# Width gain and pitch walking from leaning spacers

A pair of spacers left standing after removal of its mandrel serves as an etch mask. If both spacers lean towards the space that the mandrel occupied, with inward tip shift $d$, an ideal vertical etch prints each line wider by $d$ and moves its centre inward by $d/2$. The core space narrows by $2d$ and the outer space keeps its width. The derivation first treats the shadow of one spacer, then the periodic array, and then a mechanical model that supplies $d$.

## Geometry and premises

Let $x$ run across the lines, $y$ along them and $z$ upward from the surface of the film to be etched. Mandrels of width $m$ repeat with period $2p$, where $p$ is the intended final pitch. Each mandrel carries a spacer of width $w$ on either side. With the origin at the centre of one mandrel, the feet of its two spacers occupy

$$
\left[-\tfrac m2-w,\,-\tfrac m2\right]
\quad\text{and}\quad
\left[\tfrac m2,\,\tfrac m2+w\right].
$$

The *core space* is the gap left by the mandrel. The *outer space* is the gap between neighbouring pairs. For upright spacers their widths are

$$
C_0=m,\qquad O_0=2p-m-2w .
$$

The premises are these.

1. The feet stay in place, and the structure is uniform along $y$.
2. At height $z$ the horizontal slice of a spacer moves inward by $u(z)$ without changing its width. The function $u$ is continuous on $0\le z\le h$, with $u(0)=0$, $u(h)=d$ and $0\le u(z)\le d$.
3. The etch is vertical. A point of the film is protected if the vertical line above it meets a spacer, and is removed otherwise. The spacers do not erode.
4. The two spacers of a pair do not touch, so $2d<m$.

## The shadow of one spacer

Consider the right-hand spacer, for which inward means towards smaller $x$. Its slice at height $z$ covers

$$
I(z)=\left[\tfrac m2-u(z),\,\tfrac m2+w-u(z)\right].
$$

By premise 3 the printed line is the union of the intervals $I(z)$ over all heights. This union is

$$
\bigcup_{0\le z\le h} I(z)=\left[\tfrac m2-d,\,\tfrac m2+w\right].
\tag{1}
$$

To prove it, two inclusions are needed.

*The union lies inside the stated interval.* Since $u(z)\le d$, no slice reaches below $m/2-d$. Since $u(z)\ge0$, no slice reaches above $m/2+w$.

*The stated interval lies inside the union.* A point with $x\ge m/2$ is covered by the foot, $I(0)$. For a point with $m/2-d\le x<m/2$, the number $m/2-x$ lies between $0$ and $d$. By the intermediate value theorem there is a height $z$ at which $u(z)=m/2-x$. The inner edge of that slice lies at $x$, so the point is covered.

The two edges of the printed line therefore come from different heights. The tip sets the inner edge, and the foot sets the outer edge. The shape of $u(z)$ between foot and tip drops out.

The width and centre of the line follow from (1):

$$
L=\left(\tfrac m2+w\right)-\left(\tfrac m2-d\right)=w+d,
\tag{2}
$$

$$
X=\tfrac12\left[\left(\tfrac m2-d\right)+\left(\tfrac m2+w\right)\right]
=\frac{m+w}{2}-\frac d2 .
\tag{3}
$$

The upright spacer has its centre at $(m+w)/2$, so the centre moves inward by $d/2$. Reflection in $x=0$ gives the left-hand line, with the same width and with its centre at $-X$.

## The two spaces

The core space lies between the inner edges at $\pm(m/2-d)$. Its printed width is

$$
C=m-2d .
\tag{4}
$$

The outer edge of the right-hand line is at $m/2+w$. The next pair is centred at $2p$, and the outer edge of its left-hand line is at $2p-m/2-w$. Hence

$$
O=2p-m-2w=O_0 .
\tag{5}
$$

One period contains two lines and two spaces. Their sum is

$$
2L+C+O=2(w+d)+(m-2d)+(2p-m-2w)=2p,
$$

as the fixed mandrel period requires. The material gained by the two lines is taken entirely from the core space.

## Pitch walking

Define the pitch walking $\Delta$ as the outer centre-to-centre distance minus the core centre-to-centre distance. These distances are

$$
P_{\rm c}=C+L=m+w-d,\qquad
P_{\rm o}=O+L=2p-m-w+d,
\tag{6}
$$

and therefore

$$
\Delta=P_{\rm o}-P_{\rm c}=O-C=2(p-m-w)+2d .
\tag{7}
$$

A layout is *balanced* if upright spacers would give equal spaces. Setting $C_0=O_0$ gives $m=p-w$. The first term of (7) then vanishes, and

$$
P_{\rm c}=p-d,\qquad P_{\rm o}=p+d,\qquad \Delta=2d .
\tag{8}
$$

Three lengths must be kept apart: each centre moves by $d/2$, each centre-to-centre distance changes by $d$, and the two distances come to differ by $2d$.

### Other directions of lean

The same proof covers a spacer whose displacement ranges over $-b\le u\le a$, where $a$ and $b$ are its largest inward and outward shifts. Both are non-negative because the foot has $u=0$. The inner edge moves inward by $a$, the outer edge moves outward by $b$, and the width becomes $w+a+b$. With subscripts for the left and right spacers of each pair, and with no contact between neighbours,

$$
C=m-a_{\rm L}-a_{\rm R},\qquad
O=O_0-b_{\rm L}-b_{\rm R}.
$$

Each centre-to-centre distance is the intervening space plus half of each adjoining line. The halves add up to the same length for both distances, so $\Delta=O-C$ still holds, and

$$
\Delta=2(p-m-w)+(a_{\rm L}+a_{\rm R})-(b_{\rm L}+b_{\rm R}).
\tag{9}
$$

If both spacers lean outward by $d$, a balanced layout gives $\Delta=-2d$. If both lean to the right by $d$, the left spacer leans inward and the right one outward. Then $a_{\rm L}=b_{\rm R}=d$, the other two shifts vanish, and a balanced layout has $\Delta=0$. Each line is still wider by $d$. Width gain thus measures the size of the lean, whereas pitch walking depends on its direction within the pair.

## The Fourier component at twice the pitch

Let $t(x)=1$ on a printed line and $t(x)=0$ in a space. Its first Fourier coefficient for the period $2p$ is

$$
T_1=\frac1{2p}\int_{-p}^{p}t(x)\,e^{-i\pi x/p}\,dx .
$$

The pattern is even in $x$, so the sine part vanishes and the two lines contribute equally. For a balanced layout with inward lean,

$$
T_1=\frac1p\int_{(p-w)/2-d}^{(p+w)/2}\cos\frac{\pi x}{p}\,dx
=\frac1\pi\left[\cos\frac{\pi w}{2p}
-\cos\left(\frac{\pi w}{2p}+\frac{\pi d}{p}\right)\right].
$$

The identity $\cos A-\cos B=2\sin\frac{A+B}{2}\sin\frac{B-A}{2}$ turns this into

$$
T_1=\frac2\pi\,
\sin\frac{\pi(w+d)}{2p}\,
\sin\frac{\pi d}{2p}.
\tag{10}
$$

At $d=0$ the pattern repeats with period $p$, and the coefficient vanishes. To first order in $d$ it is $(d/p)\sin(\pi w/2p)$. The lean therefore creates a component at twice the intended pitch with an amplitude linear in $d$.

## A mechanical source of the lean

The geometry takes $d$ as given. A model in which the two faces of a spacer prefer different lengths supplies its value.

Treat the spacer as an isotropic, linearly elastic plate, clamped at the foot and free of load elsewhere. Let $\zeta$ be the distance from its mid-plane towards the outer face, with $-w/2\le\zeta\le w/2$. Let the stress-free strain be the same along $y$ and $z$ and vary linearly through the width:

$$
\varepsilon^*(\zeta)=\delta\,\frac{\zeta}{w}.
$$

Here $\delta>0$ is the mismatch between the faces, and the outer face prefers to be longer. The width $w$ is held fixed in the model. Uniformity along $y$ and attachment to the substrate set the total strain $\varepsilon_{yy}=0$. For bending with inward curvature $\kappa$, the total strain along the height is $\varepsilon_{zz}=\kappa\zeta$.

The faces are free, and the stress normal to the plate is set to zero. With Young's modulus $E$ and Poisson's ratio $\nu$, Hooke's law gives

$$
\sigma_{zz}
=\frac{E}{1-\nu^2}\left[(\varepsilon_{zz}-\varepsilon^*)
+\nu(\varepsilon_{yy}-\varepsilon^*)\right]
=\frac{E}{1-\nu^2}\left[\kappa-\frac{(1+\nu)\delta}{w}\right]\zeta .
$$

The bending moment per unit length of line is

$$
M=\int_{-w/2}^{w/2}\sigma_{zz}\,\zeta\,d\zeta
=\frac{Ew^3}{12(1-\nu^2)}
\left[\kappa-\frac{(1+\nu)\delta}{w}\right].
$$

The part of the spacer above any height carries no external load, so equilibrium requires $M=0$. Hence

$$
\kappa=\frac{(1+\nu)\delta}{w}.
\tag{11}
$$

For small slopes $u''=\kappa$. The clamped foot gives $u(0)=u'(0)=0$. Two integrations yield $u=\kappa z^2/2$, which satisfies premise 2, and

$$
d=\frac{\kappa h^2}{2}=\frac{(1+\nu)\,\delta\,h^2}{2w}.
\tag{12}
$$

Young's modulus cancels because a stress-free strain causes the bending and no external force opposes it. At fixed $\delta$, the tip shift grows as $h^2$ and falls as $1/w$.

### Finite rotation of the cross-section

Premise 2 shifts horizontal slices without rotation. A bent plate rotates its cross-sections, and the resulting correction can be found for a circular arc. Let the mid-line keep its length $h$, let cross-sections of width $w$ stay perpendicular to it, and let $0<\kappa h<\pi/2$ and $\kappa w<2$. At arc length $s$ the mid-line has turned by $\theta=\kappa s$. Its inward displacement is

$$
\int_0^s\sin(\kappa s')\,ds'=\frac{1-\cos\theta}{\kappa}.
$$

The inward coordinates of the inner and outer faces, measured from the centre of the foot, are

$$
\xi_{\rm in}=\frac{1-\cos\theta}{\kappa}+\frac w2\cos\theta,
\qquad
\xi_{\rm out}=\frac{1-\cos\theta}{\kappa}-\frac w2\cos\theta .
$$

Both increase with $\theta$, the first because $1/\kappa>w/2$. The greatest inward coordinate therefore belongs to the inner edge of the tip, and the least, $-w/2$, to the outer edge of the foot. The spacer is connected, so its shadow fills the interval between them. The width gain is

$$
G=\left[1-\cos(\kappa h)\right]\left(\frac1\kappa-\frac w2\right)
=d_{\rm mid}\left(1-\frac{\kappa w}{2}\right),
\tag{13}
$$

where $d_{\rm mid}=[1-\cos(\kappa h)]/\kappa$ is the tip shift of the mid-line. The factor in brackets is the effect of rotation. If $d$ is instead defined as the shift of the inner top edge, then $G=d$ within this arc model, and (2)–(5) hold without a rotation correction.

## Compensation in the layout

The printed widths depend on three lengths, $w$, $m$ and $d$. Equations (2), (4) and (5) are unchanged by the replacement

$$
w\to w-\eta,\qquad m\to m+2\eta,\qquad d\to d+\eta ,
\tag{14}
$$

as substitution shows. Two consequences follow. Printed widths alone do not determine the lean, since different triples $(w,m,d)$ print the same pattern. Conversely, a suitable choice of foot width and mandrel width restores the pattern intended for upright spacers.

Let $\ell$ be the intended line width, and let the intended spaces both be $p-\ell$. The conditions $L=\ell$ and $C=p-\ell$ give

$$
w=\ell-d,\qquad m=p-\ell+2d .
\tag{15}
$$

The outer space is then $2p-m-2w=p-\ell$, as intended.

In the mechanical model $d$ itself depends on $w$. Let $d_\ell$ be the tip shift from (12) for a spacer of width $\ell$. At fixed $h$, $\nu$ and $\delta$, a spacer of width $w$ has $d=d_\ell\,\ell/w$. The first condition in (15) becomes

$$
w+\frac{d_\ell\,\ell}{w}=\ell
\quad\Longrightarrow\quad
w^2-\ell w+d_\ell\,\ell=0 .
$$

The root that tends to $\ell$ as $d_\ell\to0$ is

$$
w=\frac{\ell+\sqrt{\ell^2-4d_\ell\,\ell}}{2}.
\tag{16}
$$

It is real if $d_\ell\le\ell/4$. Beyond this bound, no foot width in the model prints the intended line, because thinning the spacer increases its lean.

## Numerical illustration: titanium dioxide spacers at 32 nm final pitch

Take a model titanium dioxide spacer with an assumed width of 16 nm and an assumed height of 60 nm, formed on mandrels of assumed width 16 nm. The mandrel period is 64 nm, and the layout is balanced. Assume a Poisson's ratio of 0.25 and a face mismatch $\delta$ of 1 %. The results belong to this model.

Equation (12) gives an inward tip shift of 1.41 nm. Twice this value is smaller than the mandrel width, so the spacers do not touch. The printed dimensions follow from (2)–(6):

| Quantity | Upright (nm) | Leaning inward (nm) |
|---|---:|---:|
| Line width $L$ | 16.0 | 17.4 |
| Core space $C$ | 16.0 | 13.2 |
| Outer space $O$ | 16.0 | 16.0 |
| Core centre distance $P_{\rm c}$ | 32.0 | 30.6 |
| Outer centre distance $P_{\rm o}$ | 32.0 | 33.4 |

Each centre moves inward by 0.703 nm, and the pitch walking is 2.81 nm. The Fourier coefficient (10) at twice the pitch is 0.0331.

The arc formula (13) gives a width gain of 1.40 nm. It differs from the small-slope value by less than 1 % of that value.

For compensation, set $\ell$ to the original spacer width. Equation (16) gives a foot width of 14.44 nm, for which the tip shift is 1.56 nm. Equation (15) then sets the mandrel width to 19.12 nm. With these dimensions the leaning spacers print lines of 16.00 nm, core spaces of 16.00 nm and outer spaces of 16.00 nm, so the pitch walking vanishes in the small-slope model.

The foot width $w$ is varied in the figure, which shows the printed line width $L=w+d$ for spacer heights of 60 nm, 90 nm and 120 nm, with $\nu$ = 0.25 and $\delta$ = 1 % held fixed. The curve for the lowest spacer meets the intended width of 16 nm at the compensated foot width. The curve for the tallest spacer passes through a minimum above the intended width, so no choice of foot width compensates its lean.

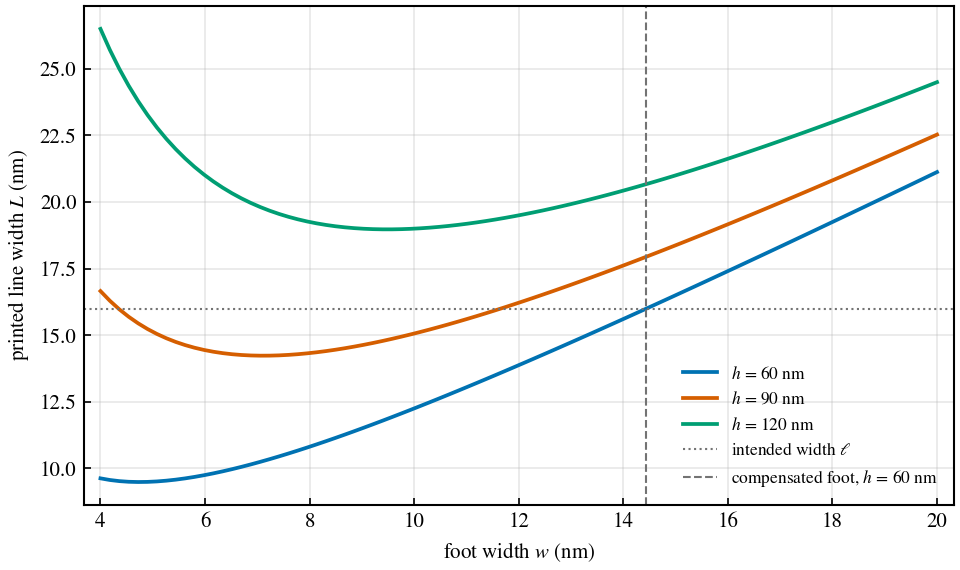

